# Thermally moving window of observable metastable defects

## Statement

A DRAM array holds bistable defects, each of which switches the retention time of its cell between two values. The premises are:

- The two states of a defect have equal energy and are separated by a barrier $E$. The mean dwell time is therefore the same in both:
$$t=t_0\,e^{E/kT}.$$
- The attempt time $t_0$ is the same for all defects and does not depend on temperature.
- The expected number of defects per unit barrier energy is a constant $D$ over all barriers considered.
- Each sample reports the present state of the defect. By convention a defect counts as observable if $t_1\le t\le t_2$, where $t_1$ is the sampling interval and $t_2$ the length of the record, with $t_0<t_1<t_2$.

Then the expected number of observable defects is
$$N=D\,kT\ln\frac{t_2}{t_1},$$
and their barriers fill a window centred at
$$E_c=kT\ln\frac{\sqrt{t_1t_2}}{t_0}.$$

The attempt time cancels from the number but sets the position of the window. On heating, the centre rises at the rate $k\ln(\sqrt{t_1t_2}/t_0)$.

**Setting.** An automotive DRAM at 125 °C ($T=$ 398.15 K) is sampled every 64 ms for 600 s. A second record with the same timing is taken at 85 °C. The model uses an assumed attempt time $t_0=$ 10⁻¹³ s and an assumed density $D=$ 1000 per eV for the whole array. All barriers and counts below are results of this model.

## Wrong attempt

**This attempt is wrong, and so is its answer.** It claims that the observable barriers start at zero and that heating removes no defect from view.

*Line 1.* The dwell time grows from its shortest value as the barrier grows from zero. The shortest dwell time in the record is the sampling interval, so $t_0=t_1$.

*Line 2.* Inverting the dwell-time law gives $E=kT\ln(t/t_1)$. The window then runs from $0$ to $kT\ln(t_2/t_1)$, which is 0.314 eV at the higher temperature.

*Line 3.* The number is $D\,kT\ln(t_2/t_1)=$ 314, and the centre is
$$E_c^{\text{wrong}}=kT\ln\sqrt{\frac{t_2}{t_1}},$$
or 0.157 eV.

*Line 4.* Both windows start at zero, and the hotter one reaches further up. Every defect observable at 85 °C would therefore remain observable at 125 °C.

## Symptom

The barrier assigned to a defect depends on how often the cell is read.

Take one defect with a fixed dwell time $t$ and halve the sampling interval. Line 2 now gives $kT\ln(2t/t_1)$ in place of $kT\ln(t/t_1)$. The assigned barrier has risen by $kT\ln2$, or 23.8 meV, although neither the defect nor its temperature has changed. Since $E$ is a property of the defect, the assignment contradicts the premises.

The number in line 3 does not reveal the fault. It contains a difference of two barriers, from which any common value of $t_0$ cancels.

## Faulty line

The fault is in line 1. The sampling interval is the shortest dwell time that is *counted*; the attempt time is the dwell time at *zero barrier*. The first belongs to the measurement, the second to the defect.

A defect with $t=t_1$ has the barrier $kT\ln(t_1/t_0)$, which is positive because $t_1>t_0$. Setting $t_0=t_1$ deletes this barrier from every energy in the window.

## Mended derivation

**Window.** The observable barriers lie between
$$E_1=kT\ln\frac{t_1}{t_0},\qquad E_2=kT\ln\frac{t_2}{t_0}.$$
These follow from the dwell-time law at $t=t_1$ and $t=t_2$, since $t$ increases with $E$. At 125 °C the edges are 0.933 eV and 1.25 eV.

**Number.** From $E=kT\ln(t/t_0)$ follows $dE/dt=kT/t$. The constant density in barrier energy thus becomes a density $D\,kT/t$ in dwell time, and
$$N=\int_{t_1}^{t_2}\frac{D\,kT}{t}\,dt=D\,kT\ln\frac{t_2}{t_1}.$$
The model array has 314 observable defects on average.

**Centre.** With constant $D$, the mean barrier of the observable defects is the midpoint of the window:
$$E_c=\frac{E_1+E_2}{2}=\frac{kT}{2}\ln\frac{t_1t_2}{t_0^2}=kT\ln\frac{\sqrt{t_1t_2}}{t_0}.$$
This gives 1.09 eV.

**Motion.** At fixed $t_0$, $t_1$ and $t_2$,
$$\frac{dE_c}{dT}=k\ln\frac{\sqrt{t_1t_2}}{t_0},$$
which is 2.74 meV/K. Both edges rise on heating, because both logarithms are positive.

The motion of the window is plotted as its two edges and its centre against temperature, with $t_0=$ 10⁻¹³ s, $t_1=$ 64 ms and $t_2=$ 600 s held fixed. The upper edge rises faster than the lower one, so the window widens as it moves up. Vertical lines mark the temperatures of the two records, at which the windows overlap only in part.

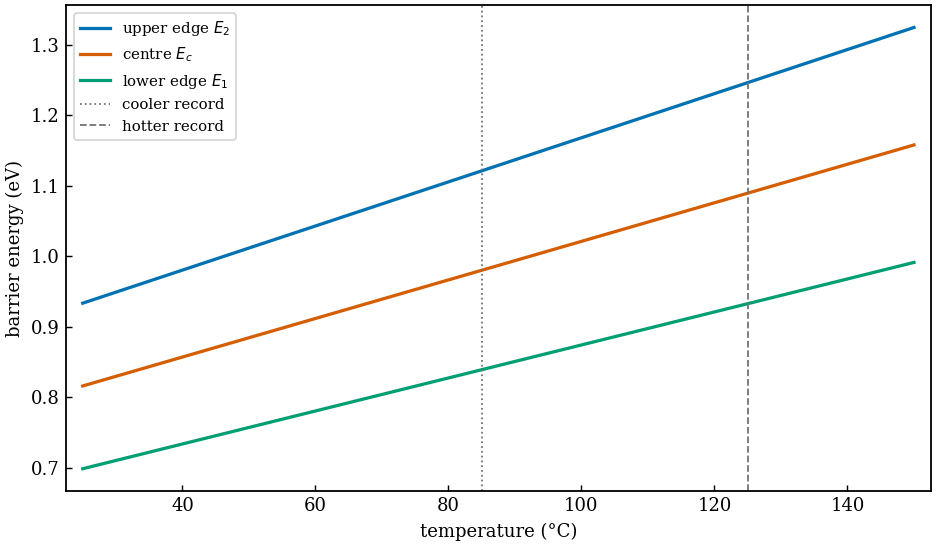

**Defects lost on heating.** Let the temperature rise from $T_a$ to $T_b$. Defects with barriers between $kT_a\ln(t_1/t_0)$ and $kT_b\ln(t_1/t_0)$ become too fast to count. Provided that the new lower edge stays below the old upper edge,
$$T_b\ln\frac{t_1}{t_0}<T_a\ln\frac{t_2}{t_0},$$
all of these were observable at $T_a$. Their share of the defects observable at $T_a$ is
$$f=\frac{T_b-T_a}{T_a}\,\frac{\ln(t_1/t_0)}{\ln(t_2/t_1)}.$$
The two records satisfy the condition, and $f=$ 33.2 %.

**Defects gained on heating.** Under the same condition, defects with barriers between the old and the new upper edge enter the window. Their number is $D\,k(T_b-T_a)\ln(t_2/t_0)$, while $D\,k(T_b-T_a)\ln(t_1/t_0)$ are lost. The difference,
$$D\,k(T_b-T_a)\ln\frac{t_2}{t_1},$$
equals the change in $N$. The small net change thus combines 125 defects gained with 93.7 lost.

## Size of the error

The slip lowers the centre by
$$E_c-E_c^{\text{wrong}}=kT\ln\frac{t_1}{t_0},$$
which is 0.933 eV, or 2.97 times the width of the window. Both edges are displaced by the same amount, so the wrong window and the mended one do not overlap.

| Quantity | With the slip | Mended |
|---|---:|---:|
| Lower edge at 125 °C (eV) | 0 | 0.933 |
| Centre at 125 °C (eV) | 0.157 | 1.09 |
| Upper edge at 125 °C (eV) | 0.314 | 1.25 |
| Observable defects at 125 °C | 314 | 314 |
| Rise of the centre between the records (meV) | 15.8 | 109 |
| Share lost on heating (%) | 0 | 33.2 |

A defect placed at the wrong centre shows what the displacement means in time. Its dwell time under the model's attempt time is
$$t_0\,e^{E_c^{\text{wrong}}/kT}=t_0\sqrt{\frac{t_2}{t_1}},$$
or 9.68 × 10⁻¹² s. This is shorter than the sampling interval, so the defect lies outside the set that the calculation was meant to describe.

The error also reverses the reading of the two records. With the slip, a defect that is observable at 85 °C and missing at 125 °C contradicts the model. In the mended model it belongs to the fraction $f$: its barrier is unchanged, and its dwell time has fallen below $t_1$.